APPENDIX. PERMEABILITY AND DRAINED MODULUS OF A SOFT FINISHING PAD FROM ITS DRAINAGE

1. Data and task

An open-cell finishing pad, saturated with slurry, lies on a sealed platen. Its sides are confined, so that it deforms through its thickness alone. At time t = 0 a rigid porous plate applies a constant pressure P to the upper face. Slurry leaves freely through the plate, and the gauge pressure there is zero. The downward displacement s of the plate equals the compression of the pad.

The following values are made for this exercise and rounded as data are.

Pad thickness h: 0.50 mm, relative standard uncertainty 2 %
Applied pressure P: 10.0 kPa, relative standard uncertainty 1 %
Slurry viscosity η: 0.0020 Pa s, relative standard uncertainty 2 %

Reading 1: t₁ = 10 ms, s₁ = 17.0 µm
Reading 2: t₂ = 20 ms, s₂ = 21.4 µm
Final reading: t_f = 100 ms, s_f = 23.8 µm

Displacements are rounded to steps of w = 0.1 µm. Times are taken as free of error. The task is to find the drained confined modulus M and the permeability k, with their uncertainties, and to test the model against the data.

2. The forward model

The premises are small strain, uniform and constant k and M, a linearly elastic skeleton, Darcy flow of a Newtonian slurry, incompressible solid and slurry, and no inertia or weight.

Let z run upward from the platen (z = 0) to the plate (z = h). Let u(z,t) be the downward displacement of the skeleton, ε = ∂u/∂z its compressive strain, p the gauge pressure of the slurry, and q the upward volume flux of slurry relative to the skeleton. Compression counts as positive.

Since both constituents are incompressible, the total upward volume flux q − ∂u/∂t does not depend on z. It vanishes at the sealed platen, so it vanishes everywhere. Hence q = ∂u/∂t, and

∂q/∂z = ∂ε/∂t.   (1)

Darcy's law and the balance of stress read

q = −(k/η) ∂p/∂z,   P = Mε + p.   (2)

At constant P, differentiating the stress balance in time and inserting (1) and Darcy's law gives

∂p/∂t = D ∂²p/∂z²,   D = kM/η.   (3)

The boundary conditions are ∂p/∂z = 0 at z = 0 and p = 0 at z = h. Immediately after loading no slurry has left, so ε = 0 and p = P throughout the interior.

The modes that meet both boundary conditions are cos(λₙz), with λₙ = (2n+1)π/(2h) and n = 0, 1, 2, ... Projecting the initial pressure on them gives the coefficients

cₙ = (2/h) ∫₀ʰ cos(λₙz) dz = 4(−1)ⁿ/[(2n+1)π],

p(z,t) = P Σₙ cₙ cos(λₙz) exp(−Dλₙ²t).   (4)

The compression is s = ∫₀ʰ (P − p)/M dz. Integrating (4) term by term yields

s(t) = s∞ {1 − Σₙ 8/[(2n+1)²π²] exp[−(2n+1)²t/τ]},   (5)

s∞ = Ph/M,   τ = 1/(Dλ₀²) = 4ηh²/(π²kM).   (6)

The weights in (5) sum to 1, which gives s(0) = 0. The slowest time is τ, and the next mode decays nine times as fast.

3. Inversion

The final reading is taken as s∞, and each of the first two readings is described by the slowest mode. Both steps are checked below. Define

a = s_f − s₁,   b = s_f − s₂,   Δ = t₂ − t₁,   L = ln(a/b).

The slowest mode gives a/b = exp(Δ/τ), so that

τ = Δ/L,   M = Ph/s_f.   (7)

The distances to the final compression are a = 6.80 µm and b = 2.40 µm. They give L = 1.04 and τ = 9.60 ms. The modulus is M = 0.210 MPa.

The transient fixes the ratio kM/η, and the final compression supplies M. Substituting (7) into (6) gives

k = 4ηh s_f L/(π²PΔ).   (8)

One power of h has cancelled, because M is itself inferred from h. The result is k = 1.00 × 10⁻¹³ m².

Two bounds check the approximations. All weights in (5) are positive and all exponentials are at most exp(−t/τ). Therefore s∞ − s(t_f) ≤ s∞ exp(−t_f/τ), or

s∞ − s(t_f) ≤ s(t_f)/[exp(t_f/τ) − 1].

With the inferred τ this bound is 7.1 × 10⁻⁴ µm. The modes with n ≥ 1 have total weight 1 − 8/π² and decay at least as fast as exp(−9t/τ). At t₁ they contribute at most s∞(1 − 8/π²) exp(−9t₁/τ), which is 3.8 × 10⁻⁴ µm, and at t₂ they contribute less. Both bounds lie below the half-step of rounding, 0.0500 µm.

4. How reading errors reach k

The final reading enters (8) twice, directly through M and again through L. The errors of M and τ are therefore not independent, and the propagation has to start from the readings themselves. Taking the logarithm of (8) and differentiating gives

δk/k = δη/η + δh/h − δP/P + g_f δs_f + g₁ δs₁ + g₂ δs₂,   (9)

g_f = 1/s_f + (1/a − 1/b)/L,   g₁ = −1/(aL),   g₂ = 1/(bL).

The data give g_f = −0.217 µm⁻¹, g₁ = −0.141 µm⁻¹ and g₂ = 0.400 µm⁻¹. The second reading has the largest coefficient in magnitude, since it is divided by the small distance b.

The rounding errors are modelled as independent and uniformly distributed between −w/2 and w/2. Each then has the standard deviation σ = w/√12 = 0.0289 µm. Their joint contribution to the relative uncertainty of k is

r = σ √(g_f² + g₁² + g₂²) = 1.38 %.

With independent errors in η, h and P, the relative standard uncertainties u_k and u_M follow from

u_k² = u_η² + u_h² + u_P² + r²,
u_M² = u_P² + u_h² + (σ/s_f)².   (10)

Here u_η, u_h and u_P are the relative uncertainties listed with the data. To first order in the errors, the results are

M = 0.210 MPa, standard uncertainty 0.0047 MPa (2.2 %),
k = 1.00 × 10⁻¹³ m², standard uncertainty 3.3 × 10⁻¹⁵ m² (3.3 %).

The two errors are correlated. A thickness error moves k and M in the same direction, while a pressure error moves them in opposite directions. The covariance of ln k and ln M is

C = u_h² − u_P² − g_f σ²/s_f,   (11)

and the correlation coefficient C/(u_k u_M) is 0.42. In the product kM = 4ηh²L/(π²Δ) the pressure cancels altogether.

5. Strict limits from rounding

Limits that do not rely on linearisation follow from the signs of the coefficients. Clearly g₁ < 0 and g₂ > 0. For g_f, the mean value theorem applied to the logarithm states that

(1/b − 1/a)/ln(a/b) = ξ

for some ξ between 1/a and 1/b. Since a < s_f, ξ exceeds 1/s_f, and g_f = 1/s_f − ξ is negative. These signs hold whenever 0 < s₁ < s₂ < s_f, an order that survives every shift of the present readings by at most w/2.

At fixed h, P and η, the largest k in (8) thus belongs to s_f and s₁ lowered by w/2 and s₂ raised by w/2. The smallest k belongs to the opposite shifts:

k_max = 4ηh(s_f − w/2) ln[a/(b − w)]/(π²PΔ),
k_min = 4ηh(s_f + w/2) ln[a/(b + w)]/(π²PΔ).   (12)

Rounding alone therefore confines the one-mode estimate of k to the interval from 9.67 × 10⁻¹⁴ m² to 1.04 × 10⁻¹³ m².

6. What the data test, and what they leave open

Three displacements determine two parameters, which leaves one test. Extrapolating the slowest mode back to t = 0 gives its relative amplitude A = (a/s_f) exp(t₁/τ). Since t₁ = Δ here, this becomes

A = a²/(b s_f).   (13)

The model requires A = 8/π² = 0.8106. The data give A = 0.8095. From (13),

δA/A = −2δs₁/a + δs₂/b + (2/a − 1/b − 1/s_f) δs_f,

so that the standard uncertainty of A from rounding is 0.013. The difference from 8/π² is smaller than this uncertainty. Expressed in displacements, the same test reads: (5) with the inferred M and k returns 16.99 µm at t₁ and 21.40 µm at t₂. Both values agree with the readings to within w/2.

At early times the slowest mode alone lies above the full series (5), but the two curves have merged well before the first reading. They show the compression against time on a logarithmic scale, with s∞ = s_f = 23.8 µm and the inferred τ = 9.60 ms held fixed. All three readings lie on the merged part, where the slowest mode suffices.

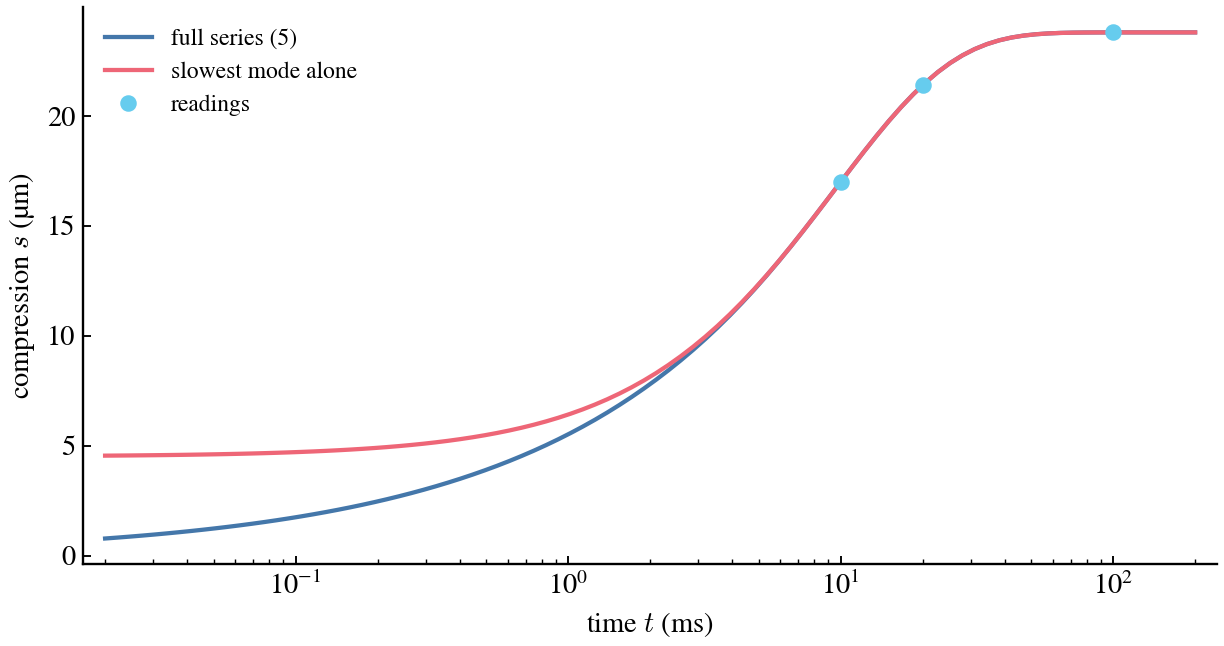

The amplitude test cannot verify that the platen is sealed. Suppose that slurry could leave freely at both faces. By symmetry no slurry would cross the mid-plane, and each half would drain as a layer of thickness h/2 with one sealed face. The relative compression would still follow (5), but with

τ = ηh²/(π²kM).

The same readings would give the same M, the same A and one quarter of the permeability, 2.51 × 10⁻¹⁴ m². The sealed platen is therefore a premise of the inferred k, and these displacements do not test it.

7. Choosing the second reading time

Keep t₁ fixed, and let the final reading be late enough to stand for s∞. Put x = Δ/τ, so that b = a exp(−x). From τ = Δ/L, the relative uncertainty of τ due to rounding is

u_τ = (σ/a) √[1 + e²ˣ + (eˣ − 1)²]/x = (σ/a) √[2G(x)]/x,   G(x) = 1 + e²ˣ − eˣ.   (14)

The three terms under the first root come from s₁, s₂ and s_f in that order. An early second reading makes L small, and a late one makes b small. Setting the derivative of G/x² to zero gives

W(x) = xG′(x) − 2G(x) = 0,
that is, x(2e²ˣ − eˣ) = 2(1 + e²ˣ − eˣ).   (15)

This equation has a single positive root. Indeed W(0) = −2, and W′ = eˣ[x(4eˣ − 1) − 2eˣ + 1]. The bracket equals −1 at x = 0 and has the positive derivative 2eˣ − 1 + 4xeˣ. Thus W first falls and then rises without bound, crossing zero once from below. The root is the minimum of u_τ.

Its value is x = 0.946, which for the inferred τ means a spacing of 9.08 ms. The spacing used has x = 1.04. By (14), its uncertainty in τ is 1.005 times the minimum for the same t₁. At the spacing used, u_τ is 1.4 %.